\section*{Screening of the zero-frequency van der Waals attraction by an electrolyte}

\subsection*{Problem}

Two flat silica surfaces face each other across a gap of width $D=2\ \mathrm{nm}$, filled with aqueous HCl of concentration $c=0.1\ \mathrm{mol/L}$ at $T=298\ \mathrm{K}$. Represent them by the following model, to which all numerical results refer.

The solids are uncharged, ion-free half-spaces with an assumed static relative permittivity $\varepsilon_s=4$. The liquid is a continuum with an assumed static relative permittivity $\varepsilon_w=80$. It contains the fully dissociated acid as point ions of charge $\pm e$ and exchanges them with a reservoir of concentration $c$. The dielectric response is linear and local, and the ions obey the linearised Poisson--Boltzmann equation. The zero-frequency van der Waals interaction is defined as the separation-dependent free energy of the classical thermal fluctuations of the electrostatic potential.

\begin{enumerate}
\item[(a)] Find the Debye length $\kappa^{-1}$.
\item[(b)] Derive the zero-frequency free energy per area $F(D)$, and reduce it to a series in the limit $\varepsilon_s/\varepsilon_w\to0$.
\item[(c)] Evaluate the series and compare it with the value for an ion-free liquid of the same permittivity. Find the error made by taking the limit.
\item[(d)] In the same limit, find the pressure between the surfaces, and the force on and free energy of a sphere of the same solid, of radius $R=100\ \mathrm{nm}$, at the distance $D$ from one flat surface. At what concentration has this free energy the magnitude $k_BT$?
\end{enumerate}

Use SI units, with $e=1.602 \times 10^{-19}\ \mathrm{C}$, $k_B=1.381 \times 10^{-23}\ \mathrm{J/K}$, $\varepsilon_0=8.854 \times 10^{-12}\ \mathrm{F/m}$ and $N_A=6.022 \times 10^{23}\ \mathrm{mol^{-1}}$. Free energies are measured from infinite separation at fixed $T$ and $c$. A negative pressure or force is an attraction.

\subsection*{Solution}

\paragraph{(a) Debye length.}
Each ion species has the number density $N=N_Ac$ in the reservoir. At a potential $\phi$ relative to the reservoir, the Boltzmann distributions give the charge density
\begin{equation}
\rho=eN\left(e^{-e\phi/k_BT}-e^{e\phi/k_BT}\right)\simeq-\frac{2Ne^2}{k_BT}\,\phi ,
\end{equation}
to first order in $e\phi/k_BT$. Poisson's equation $\varepsilon_0\varepsilon_w\nabla^2\phi=-\rho$ then becomes
\begin{equation}
\nabla^2\phi=\kappa^2\phi,\qquad
\kappa^2=\frac{2Ne^2}{\varepsilon_0\varepsilon_wk_BT}.
\label{eq:dh}
\end{equation}
With $N=6.02 \times 10^{25}\ \mathrm{m^{-3}}$, $k_BT=4.11 \times 10^{-21}\ \mathrm{J}$ and $\varepsilon_0\varepsilon_w=7.08 \times 10^{-10}\ \mathrm{C^2\,J^{-1}\,m^{-1}}$,
\begin{equation}
\kappa^2=1.06 \times 10^{18}\ \mathrm{m^{-2}},\qquad
\kappa^{-1}=0.971\ \mathrm{nm}.
\end{equation}

\paragraph{(b) Free energy.}
Let the liquid occupy $0<z<D$. Resolve the potential into components $f(z)\,e^{i\mathbf{k}\cdot\mathbf{s}}$, where $\mathbf{s}$ is the position in the plane of the surfaces and $\mathbf{k}$ a wave vector of magnitude $k$ in that plane. The potential obeys Eq.~\eqref{eq:dh} in the liquid and Laplace's equation in the solids. The solutions that decay into both solids are
\begin{equation}
f(z)=
\begin{cases}
A_1e^{kz}, & z<0,\\
B_1e^{-qz}+B_2e^{-q(D-z)}, & 0<z<D,\\
A_2e^{-k(z-D)}, & z>D,
\end{cases}
\qquad q=\sqrt{k^2+\kappa^2}.
\end{equation}
The interfaces carry no free charge, so $f$ and $\varepsilon\,df/dz$ are continuous. At $z=0$ this requires
\begin{equation}
A_1=B_1+B_2e^{-qD},\qquad
\varepsilon_skA_1=\varepsilon_wq\left(B_2e^{-qD}-B_1\right).
\end{equation}
Eliminating $A_1$, and treating $z=D$ in the same way, we obtain
\begin{equation}
B_1=re^{-qD}B_2,\qquad B_2=re^{-qD}B_1,\qquad
r=\frac{q-\eta k}{q+\eta k},
\label{eq:r}
\end{equation}
where $\eta=\varepsilon_s/\varepsilon_w$ and $r$ is the reflection coefficient of one interface for the potential. The determinant of this pair of equations is $1-r^2e^{-2qD}$, which tends to $1$ at infinite separation.

For classical Gaussian fluctuations in linear media, the zero-frequency term of the Lifshitz formula assigns to each wave vector a free energy equal to $k_BT/2$ times the logarithm of this determinant. There are $d^2k/(2\pi)^2$ wave vectors per unit area, so
\begin{equation}
F(D)=\frac{k_BT}{4\pi}\int_0^\infty k\,\ln\left(1-r^2e^{-2qD}\right)dk .
\label{eq:lifshitz}
\end{equation}
Since $k\,dk=q\,dq$, the substitutions $t=2qD$ and $x=2\kappa D$ give
\begin{equation}
F=-\frac{k_BT}{16\pi D^2}\,S_\eta(x),\qquad
S_\eta(x)=-\int_x^\infty t\,\ln\left(1-r^2e^{-t}\right)dt ,
\label{eq:general}
\end{equation}
with
\begin{equation}
r=\frac{t-\eta\sqrt{t^2-x^2}}{t+\eta\sqrt{t^2-x^2}} .
\end{equation}
The ions raise the lower limit of the integral from $0$ to $x$: because $q\ge\kappa$, every component is attenuated by a factor $e^{-2\kappa D}$ or smaller in crossing the gap and returning.

From $0\le k/q\le1$ it follows that, for $\eta<1$,
\begin{equation}
r_0\le r\le1,\qquad r_0=\frac{1-\eta}{1+\eta}.
\label{eq:rbounds}
\end{equation}
Hence $r\to1$ uniformly in $k$ as $\eta\to0$. In this limit we expand $-\ln(1-e^{-t})=\sum_{n\ge1}e^{-nt}/n$. All terms are positive and may be integrated one by one, using
\begin{equation}
\int_x^\infty t\,e^{-nt}\,dt=\frac{(1+nx)\,e^{-nx}}{n^2}.
\end{equation}
The result is $S_0(x)=\sum_{n\ge1}n^{-3}(1+nx)e^{-nx}$, that is,
\begin{equation}
F(D)=-\frac{k_BT}{16\pi D^2}\sum_{n=1}^\infty\frac{1+2n\kappa D}{n^3}\,e^{-2n\kappa D}
\qquad(\varepsilon_s/\varepsilon_w\to0).
\label{eq:series}
\end{equation}
Without ions the sum equals $\zeta(3)=1.202$, where $\zeta$ is the Riemann zeta function, and $F$ varies as $D^{-2}$. For $2\kappa D\gg1$ the first term dominates, and its exponential factor decays over half the Debye length.

\paragraph{(c) Numerical values.}
The screening parameter and the prefactor are
\begin{equation}
x=\frac{2\times2\ \mathrm{nm}}{0.971\ \mathrm{nm}}=4.12,\qquad
\frac{k_BT}{16\pi D^2}=2.05 \times 10^{-5}\ \mathrm{J/m^2}.
\end{equation}
The first two terms of $S_0$ are $0.0832$ and $3.05 \times 10^{-4}$. Since $(1+y)e^{-y}$ decreases for $y>0$, the remaining terms add up to less than $(1+3x)e^{-3x}\,[\zeta(3)-9/8]=4.4 \times 10^{-6}$. Thus $S_0=0.0835$ and
\begin{equation}
F=-1.71 \times 10^{-6}\ \mathrm{J/m^2}.
\end{equation}
The ion-free value is $-2.46 \times 10^{-5}\ \mathrm{J/m^2}$. The acid leaves the fraction $S_0/\zeta(3)=0.0694$ of it.

The model has $\eta=0.0500$ and $r_0^2=0.819$. The quantity $-\ln(1-r^2e^{-t})$ increases with $r^2$, so Eq.~\eqref{eq:rbounds} and the same termwise integration give
\begin{equation}
\sum_{n=1}^\infty\frac{r_0^{2n}}{n^3}(1+nx)\,e^{-nx}\le S_\eta(x)\le S_0(x).
\end{equation}
The lower bound is $0.0683$. Numerical integration of Eq.~\eqref{eq:general} yields $S_\eta=0.0750$, between the two bounds, and $F=-1.53 \times 10^{-6}\ \mathrm{J/m^2}$. Equation~\eqref{eq:series} therefore overestimates the magnitude by $11\,\%$.

Without ions $r=r_0$ for every $k$, and $S_\eta(0)=\mathrm{Li}_3(r_0^2)=0.936$, where $\mathrm{Li}_3(y)=\sum_{n\ge1}y^n/n^3$. At the finite permittivity ratio, the fraction that survives screening is thus $0.0801$. In both calculations the electrolyte weakens the interaction more than tenfold.

The curves for the acid bend ever more steeply away from the straight ion-free $D^{-2}$ lines once the gap exceeds about half the Debye length, $(2\kappa)^{-1}=0.485\ \mathrm{nm}$. The figure shows $|F|$ against $D$ on logarithmic axes at $T=298\ \mathrm{K}$, without ions and at $c=0.1\ \mathrm{mol/L}$, each for $\eta\to0$ and for $\eta=0.050$. The limit $\eta\to0$ slightly overestimates the magnitude at every gap shown, but it reproduces the crossover from the power law to exponential decay.

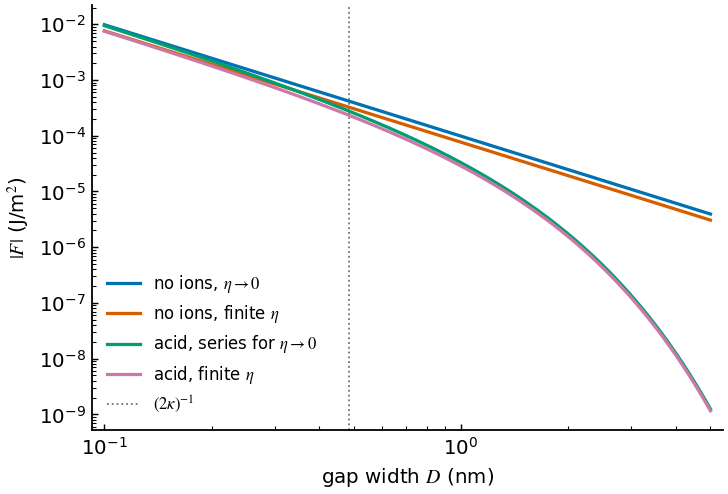

\paragraph{(d) Pressure and particle adhesion.}
The reservoir fixes $\kappa$. Differentiating Eq.~\eqref{eq:series} at constant $\kappa$ gives the pressure
\begin{equation}
P=-\frac{\partial F}{\partial D}
=-\frac{k_BT}{8\pi D^3}\sum_{n=1}^\infty\frac{1+nx+\tfrac12n^2x^2}{n^3}\,e^{-nx}.
\end{equation}
The prefactor has the magnitude $20.5\ \mathrm{kPa}$ and the sum is $0.222$, so $P=-4.55\ \mathrm{kPa}$.

For the sphere we use the Derjaguin approximation, whose premise is $R\gg D$; here $R/D=50$. A ring of radius $s$ about the axis is treated as a flat element at the local gap $h=D+s^2/2R$. Its area is $2\pi s\,ds=2\pi R\,dh$, so the free energy $U$ and the force $\mathcal{F}$ are
\begin{equation}
U(D)=2\pi R\int_D^\infty F(h)\,dh,\qquad
\mathcal{F}=-\frac{dU}{dD}=2\pi R\,F(D).
\end{equation}
The force is $\mathcal{F}=-1.07 \times 10^{-12}\ \mathrm{N}$, against $-1.55 \times 10^{-11}\ \mathrm{N}$ without ions. Each term of the energy integral follows from
\begin{equation}
\frac{(1+2n\kappa h)\,e^{-2n\kappa h}}{h^2}=-\frac{d}{dh}\,\frac{e^{-2n\kappa h}}{h},
\end{equation}
and the sum over $n$ is
\begin{equation}
U(D)=-k_BT\,\frac{R}{8D}\,\mathrm{Li}_3\!\left(e^{-2\kappa D}\right).
\label{eq:sphere}
\end{equation}
In the acid $U=-4.19 \times 10^{-22}\ \mathrm{J}=-0.102\,k_BT$, whereas without ions $U=-7.51\,k_BT$. Screening takes the zero-frequency binding of the model particle at this gap from above the thermal energy to below it.

By Eq.~\eqref{eq:sphere}, $|U|=k_BT$ at the value $x_*$ for which $\mathrm{Li}_3(e^{-x_*})=8D/R=0.16$. The numerical solution is $x_*=1.85$. At fixed $D$ and $T$, Eq.~\eqref{eq:dh} makes $x$ proportional to $\sqrt{c}$, so the required concentration is
\begin{equation}
c_*=c\left(\frac{x_*}{x}\right)^2=0.0202\ \mathrm{mol/L}.
\end{equation}
Because $\mathrm{Li}_3(e^{-x})$ decreases with $x$, the zero-frequency term binds the model particle at this gap by less than $k_BT$ at concentrations above $c_*$.